Thermal damping of oscillatory terms under a Fermi step

Premises and conventions

Independent fermions in two dimensions are in equilibrium at temperature T > 0 and chemical potential μ, with occupation f(E) = 1/[exp((E − μ)/kT) + 1]. Units are SI, k is Boltzmann's constant and e > 0 is the elementary charge. A perpendicular field B > 0 produces levels E_N, each holding G states per unit area. The model has no spin splitting, and μ is held fixed when B or T changes. Each level is spread into the Lorentzian

L(ε) = (Γ/π)/(ε² + Γ²),

where ε is the distance from the level and the half-width Γ is independent of N, B and T. The Dingle temperature T_D is defined by Γ = πkT_D. Integrals without limits run over the real axis.

1. Why the derivative of the step appears

With a density of states g(E), the particle density is n = ∫ g f dE. Since f depends on μ through E − μ, its μ-derivative is −∂f/∂E. The quantity to be calculated, Q = ∂n/∂μ, is therefore

Q = ∫ g(E) (−∂f/∂E) dE.   (1)

For a spectrum without lower bound, (1) is taken as the definition of Q. The substitution x = (E − μ)/kT gives (−∂f/∂E) dE = w(x) dx, with

w(x) = 1/[4 cosh²(x/2)].

This weight is positive and even, and its integral is 1, the height of the step. For a term of period D/p in energy, with D > 0 and p = 1, 2, …, the same substitution gives

∫ (−∂f/∂E) exp(2πipE/D) dE = exp(2πipμ/D) W(a),

W(a) = ∫ w(x) exp(iax) dx,   a = 2πpkT/D.

2. Which contour gives W

Integrate w(x) exp(iax) counterclockwise around the rectangle with corners ±Λ and ±Λ + 2πi. On the vertical sides |exp(iax)| ≤ 1 and w is of order exp(−Λ), so these sides drop out as Λ → ∞. Because w(x + 2πi) = w(x), the upper side, which is run backwards, gives −exp(−2πa) W.

The rectangle encloses one pole, at x = iπ. Put x = iπ + ζ, so that cosh(x/2) = i sinh(ζ/2) and

w = −1/ζ² + 1/12 + …,   exp(iax) = exp(−πa)(1 + iaζ + …).

The series of w has no 1/ζ term. The residue comes from the double pole multiplied by the slope of the exponential, and equals −ia exp(−πa). The residue theorem gives

[1 − exp(−2πa)] W = 2πa exp(−πa),

so W = πa/sinh(πa). With X = πa,

∫ (−∂f/∂E) exp(2πipE/D) dE = exp(2πipμ/D) R(X),

R(X) = X/sinh X,   X = 2π²pkT/D.   (2)

No restriction on kT/D was used. Since R is real and positive, the average reduces the amplitude and preserves the phase.

3. What happens at small and large X

The derivative of R has the sign of tanh X − X, which is negative for X > 0, so R falls monotonically from R(0) = 1. Its power series is

R = 1 − X²/6 + 7X⁴/360 − ….

Expanding exp(iax) under the integral produces the same series from the moments of w, which is the Sommerfeld expansion; the X² terms give ∫ x² w dx = π²/3. The poles of R nearest the origin lie at X = ±iπ, so this expansion diverges for X > π.

A series that converges for every X > 0 follows from writing R = 2X exp(−X)/[1 − exp(−2X)] and expanding the denominator:

R = 2X Σ_m exp[−(2m + 1)X],   m = 0, 1, 2, ….   (3)

Term m is 2πi times the residue at x = (2m + 1)πi. Keeping the first term, 2X exp(−X), leaves a relative error exp(−2X).

4. Why the two damping factors multiply

The broadened density of states is g(E) = G Σ_N L(E − E_N). All terms in (1) are then positive, so sum and integral may be exchanged:

Q = G Σ_N K(E_N − μ),   K(ε) = ∫ w(x) L(ε − kTx) dx.   (4)

The kernel K is even and is the convolution of the thermal weight with the line shape. For t > 0, closing the contour of ∫ L(ε) exp(itε) dε in the upper half-plane picks up the pole at ε = iΓ and gives exp(−Γt). The transform is even in t because L is even. By the convolution theorem and (2),

K̂(t) = ∫ K(ε) exp(itε) dε = R(πkT|t|) exp(−Γ|t|).   (5)

One kernel serves all levels because Γ was taken to be independent of N.

5. Where the harmonics come from

Take first an evenly spaced ladder, E_N = ε₀ + ND with N running over all integers. Let y = (μ − ε₀)/D be the value of the level index at the chemical potential. Poisson's formula,

Σ_N φ(N) = Σ_p ∫ φ(s) exp(2πips) ds,

with p over all integers, holds if φ is continuous and both φ and its transform fall at least as an inverse square. The function φ(s) = K((s − y)D) qualifies, since K has Lorentzian tails and K̂ falls exponentially. With ε = (s − y)D, the integral for index p becomes exp(2πipy) K̂(2πp/D)/D. Pairing p with −p gives

Q = (G/D) [1 + 2 Σ_p R_T R_D cos(2πpy)],   (6)

where, here and below, p = 1, 2, …, and

R_T = X/sinh X,   R_D = exp(−2πpΓ/D) = exp(−2π²pkT_D/D).   (7)

These are the Lifshitz–Kosevich factor and the Dingle factor. Define the cyclotron mass m* by D = ħeB/m*. Then, with the electron mass mₑ,

X = κp (m*/mₑ) T/B,   κ = 2π²kmₑ/(ħe) = 14.69 tesla per kelvin,

and R_D = exp[−κp (m*/mₑ) T_D/B]. Since R(X)/R(2X) = cosh X and R_D does not depend on T, the ratio of the amplitudes of one harmonic at T and 2T determines m* without knowledge of Γ.

6. What D and m* mean in graphene

Model graphene by four identical copies, for spin and valley, of the Hamiltonian H = v(σ_x Π_x + σ_y Π_y). Here v is a constant velocity, the σ are Pauli matrices and Π = −iħ∇ + eA. For a field along +z, [Π_x, Π_y] = −iħeB, so b = (Π_x − iΠ_y)/√(2ħeB) obeys [b, b†] = 1.

The upper right entry of H is E₁b and the lower left entry is E₁b†, with E₁ = v√(2ħeB). In terms of oscillator states, H acts on the pair of spinors (|N − 1⟩, 0) and (0, |N⟩) as E₁√N σ_x for N ≥ 1, and it annihilates (0, |0⟩). Labelling the negative eigenvalues by negative N gives

E_N = sgn(N) E₁√|N|,   G = 4eB/h,   (8)

where each copy contributes the Landau degeneracy eB/h.

Take μ > 0. The level index at μ is now y = μ²/E₁², and the local spacing is D = dμ/dy = E₁²/(2μ). Let n₀ be the electron density that belongs to μ at B = T = Γ = 0, counted from E = 0. The Fermi wave number q = μ/(ħv) gives n₀ = 4πq²/(2π)² = q²/π. Hence

D = ħeBv²/μ,   m* = μ/v² = ħ√(πn₀)/v,   y = hn₀/(4eB).   (9)

The prefactor G/D equals g₀ = 2μ/(πħ²v²), the zero-field density of states at μ. Replacing the spectrum by its tangent at μ, namely μ + (N − y)D, turns the oscillating part of (6) into

Q_osc/g₀ ≈ 2 Σ_p R_T R_D cos(2πpy),   X = 2π²pkT √(πn₀)/(evB).   (10)

The phase is set by the level index y and the damping by its slope 1/D. In this spectrum μ/D = 2y, so writing μ/D in place of y in the cosine would double the frequency. Notes 8 and 9 derive the error of the tangent replacement.

7. Where the Berry phase sits

For large N, the semiclassical Onsager rule quantises a circular orbit of wave number q by

ħq²/(2eB) = N + 1/2 − Φ/(2π),

where Φ is the Berry phase of the orbit. At the Fermi wave number the left side is y. The level index is then y − 1/2 + Φ/(2π), and harmonic p varies as cos[p(2πy − π + Φ)].

At B = 0 the positive-energy spinor for a wave vector at angle θ is χ = (1, exp(iθ))/√2. Thus

Φ = ∮ i χ†(∂χ/∂θ) dθ = −π,

which equals π modulo 2π. With Φ = π the rule places the levels at integer y, in agreement with (8), and the cosine is that of (10). Setting Φ = 0 would multiply harmonic p by (−1)^p and leave R_T and R_D unchanged.

8. How to sum the uneven ladder

For Γ > 0 the sum (4) over the spectrum (8) diverges logarithmically, because K(E_N − μ) falls as 1/|N|. Restrict it to |N| ≤ M, with M > y. Inserting (3) in (5) gives

K̂(t) = 2πkT|t| Σ_m exp(−Γ_m|t|),   Γ_m = Γ + (2m + 1)πkT.

The terms are positive and their sum is integrable, so the transform may be inverted term by term. The integral of t exp(−st) over t > 0 is 1/s² for Re s > 0, whence

K(ε) = 2kT Σ_m Re (Γ_m + iε)⁻².

With z_m = μ + iΓ_m one has (Γ_m + i(E_N − μ))² = −(z_m − E_N)², and (4) becomes

Q = 2kTG Re Σ_m S′(z_m),   S(z) = Σ_N 1/(z − E_N).   (11)

Put u = z²/E₁². The levels N and −N together contribute (2z/E₁²)/(u − N) to S. The recurrence of the digamma function ψ sums 1/(u − N) from N = 1 to M as ψ(1 − u) − ψ(M + 1 − u). The reflection formula ψ(1 − u) = ψ(u) + π cot πu then gives

S(z) = 1/z + (2z/E₁²) [ψ(u) − ψ(M + 1 − u) + π cot πu].

At each z_m the imaginary part of u is positive, so the geometric series

π cot πu = −iπ [1 + 2 Σ_p exp(2πipu)]

converges. Define Q_osc as the contribution of these exponentials to (11). The rest of S has no pole in the strip 0 < Re z < E₁√(M + 1) and is counted as background. The part retained is independent of M and has the derivative

S′_osc(z) = (16π²/E₁²) Σ_p [pu − i/(4π)] exp(2πipu).

Write η_m = Γ_m/μ, so that u = y(1 + iη_m)² at z_m. Since y/μ = 1/(2D), the exponential factorises:

exp(2πipu) = exp[2πipy(1 − η_m²)] R_D exp[−(2m + 1)X].

After division by g₀ = 2Gμ/E₁², the factor in front of the bracket is 16π²kT/μ, and taking py out of the bracket makes it 4X. Introduce the weights ρ_m = 2 sinh X exp[−(2m + 1)X], which sum to 1 by (3), and denote the average over them by ⟨…⟩. Then 4X exp[−(2m + 1)X] = 2R_T ρ_m, and

Q_osc/g₀ = 2 Σ_p R_T R_D Re[C_p exp(2πipy)],   (12)

C_p = ⟨ [(1 + iη)² − i/(4πpy)] exp(−2πipyη²) ⟩.

9. What the tangent replacement leaves out

Equation (10) is (12) with C_p = 1. Let y → ∞ at fixed p, kT/D and Γ/D. Then η_m = Γ_m/(2yD) is of order 1/y, and all its moments are finite because the weights fall geometrically. Expansion of C_p gives

C_p = 1 + iδ_p + O(1/y²),

δ_p = 2⟨η⟩ − 2πpy⟨η²⟩ − 1/(4πpy).   (13)

Differentiating Σ_m exp[−(2m + 1)X] = 1/(2 sinh X) once and twice shows that 2m + 1 has mean coth X and variance 1/sinh²X. Therefore

⟨η⟩ = (Γ + πkT coth X)/μ,   ⟨η²⟩ = ⟨η⟩² + [πkT/(μ sinh X)]².

The correction of order 1/y is imaginary, so it shifts the phase, while the amplitude 2R_T R_D holds up to a relative error of order 1/y². Reading the first harmonic with the cosine of note 7 yields an apparent Berry phase π + δ₁ to this order. For independent fermions with spectrum (8), fixed μ and a common Lorentzian width, (10) is thus the leading term of each harmonic at large y with kT/D and Γ/D held fixed.

10. Numerical illustration

Take the graphene model with an assumed velocity v = 1.0 × 10⁶ m/s and an assumed Dingle temperature T_D = 5 K, at T = 10 K in a field of 2 tesla. All results below belong to this model. The energy scales are kT = 0.862 meV, Γ = 1.35 meV and E₁ = 51.3 meV. Equations (7), (9) and (10) give, for p = 1:

n₀ (cm⁻²) | μ (meV) | m*/mₑ | D (meV) | y | X | R_T | R_D | 2R_T R_D
1.0 × 10¹² | 117 | 0.0205 | 11.3 | 5.17 | 1.51 | 0.702 | 0.471 | 0.661
2.0 × 10¹² | 165 | 0.0290 | 7.98 | 10.3 | 2.13 | 0.513 | 0.344 | 0.353
4.0 × 10¹² | 233 | 0.0410 | 5.64 | 20.7 | 3.01 | 0.296 | 0.221 | 0.131

From the first row to the last the density grows fourfold. This doubles m* and X, squares R_D, and lowers the relative amplitude of the first harmonic by a factor of 5.03.

The gap between the densities widens on warming, as the plot of 2R_T R_D against T shows for the three rows of the table, with B = 2 tesla and T_D = 5 K held fixed. Each of the three curves levels off at 2R_D at low temperature and becomes nearly straight on the logarithmic axis at large X. Replacing R_T by the first term of (3), 2X exp(−X), as drawn for the lowest density, fails at low temperature but merges with the full result once exp(−2X) is small.

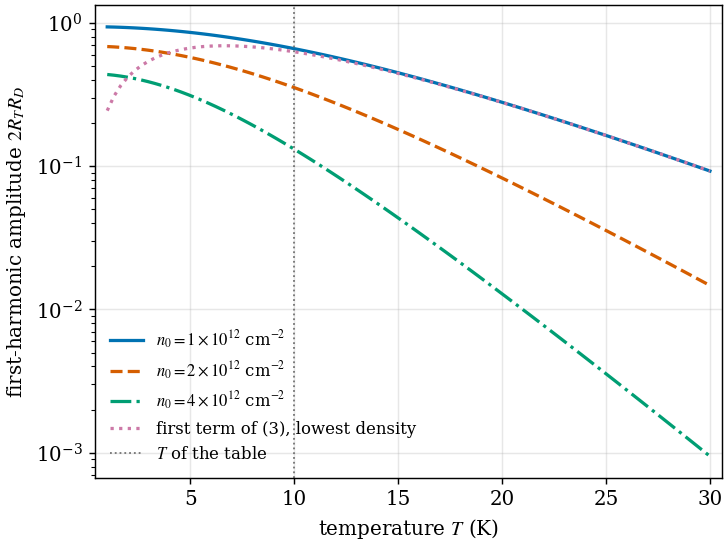

In the first row, (12) gives |C₁| = 1.0002 and a phase of C₁ equal to 0.0103 rad, compared with δ₁ = 0.0103 rad from (13). The amplitudes 2R_T R_D|C₁| at T and 2T stand in the ratio 2.365. Equating this ratio to cosh X returns m*/mₑ = 0.02050, against 0.02052 from (9).

For the same row with Γ set to zero, K reduces to w(ε/kT)/kT, and (4) can be summed directly over the levels |N| ≤ 30. The result is Q/g₀ − 1 = 0.13985. The series (12) reproduces it with Q_osc/g₀ = 0.13985, and the Lifshitz–Kosevich form (10) gives 0.15686.